We compare a charge, which is counted in the circuit, with a tilt, which is an angle of the magnetization. The system is a thin elliptical cobalt layer, treated as a single rigid macrospin at zero temperature and driven by a current polarized perpendicular to the film. Without in-plane anisotropy, 1.952 mC/cm² would buy half a turn about the film normal. Let $q$ be the charge delivered in this unit and $n$ the number of half turns made. The torque balance then reads

$$q-n=\frac{\operatorname{artanh}m_z}{\pi\alpha}+G,$$

where $m_z$ is the out-of-plane component of the unit magnetization, $\alpha=0.03$ the damping constant, and $G$ the accumulated action of the in-plane anisotropy against the rotation. Charge not yet turned into rotation is thus either stored as tilt or spent on the anisotropy.

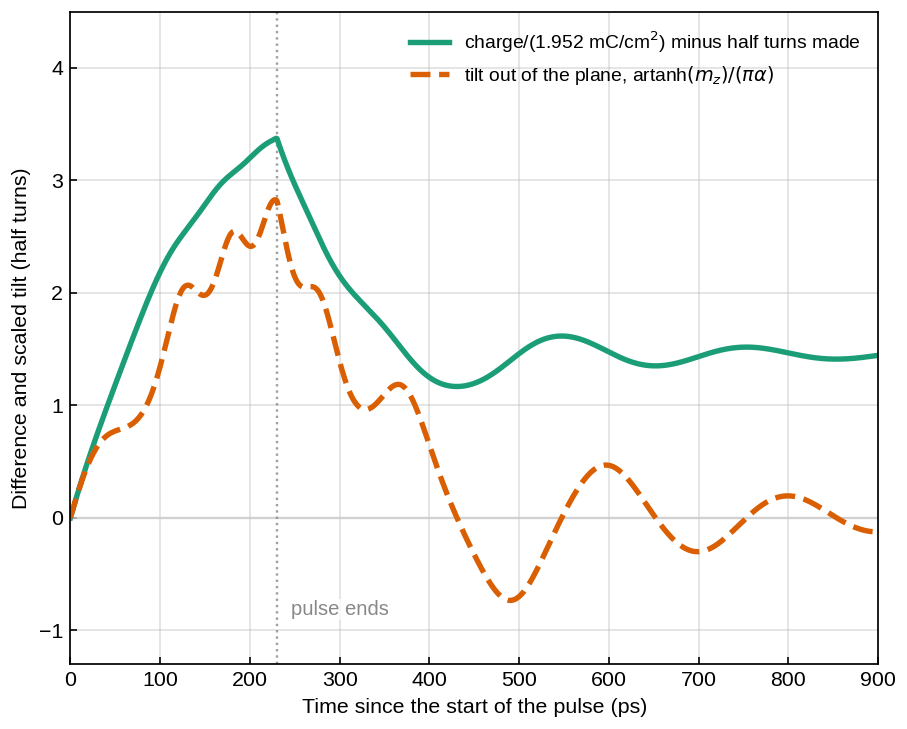

**Figure 1.** Charge balance of a macrospin during and after a rectangular pulse of 54.75 MA/cm² lasting 230 ps. Teal, solid: charge in half-turn units minus half turns made, $q-n$. Orange, dashed: out-of-plane tilt in the same units. Their vertical separation, teal minus orange, is $G$. The magnetization starts at rest along the long axis. Demagnetizing factors are those of an ellipsoid, so currents and times are illustrative, not predictions for a real elliptical disc.

When the pulse ends, most of the teal curve's height is matched by the orange one. The stored tilt of about 2.8 units corresponds to $m_z\approx\tanh(2.8\times0.03\pi)\approx0.26$, only 15° out of the plane, yet it keeps the magnetization rotating after the current has stopped. Since $q$ is now constant, each unit by which the teal curve drops is one further half turn. From its peak to its final level it drops by nearly two units, less than the tilt alone could pay for; the anisotropy takes the difference.

The same constancy of $q$ ties the two curves together in time: the teal curve turns around where the orange one crosses zero, because the rotation reverses when the tilt changes sign. Between about 375 and 500 ps the curves move far apart. Here the magnetization has run past its final easy direction, and the anisotropy brakes it and pulls it back.

Once the tilt has died out, the level around which the teal curve settles is $G$ itself, and it reveals the final state. The pulse delivered $54.75\times0.230=12.59$ mC/cm², or 6.45 units. Subtracting the settled level leaves a whole number of half turns, and that number is odd: the magnetization comes to rest reversed.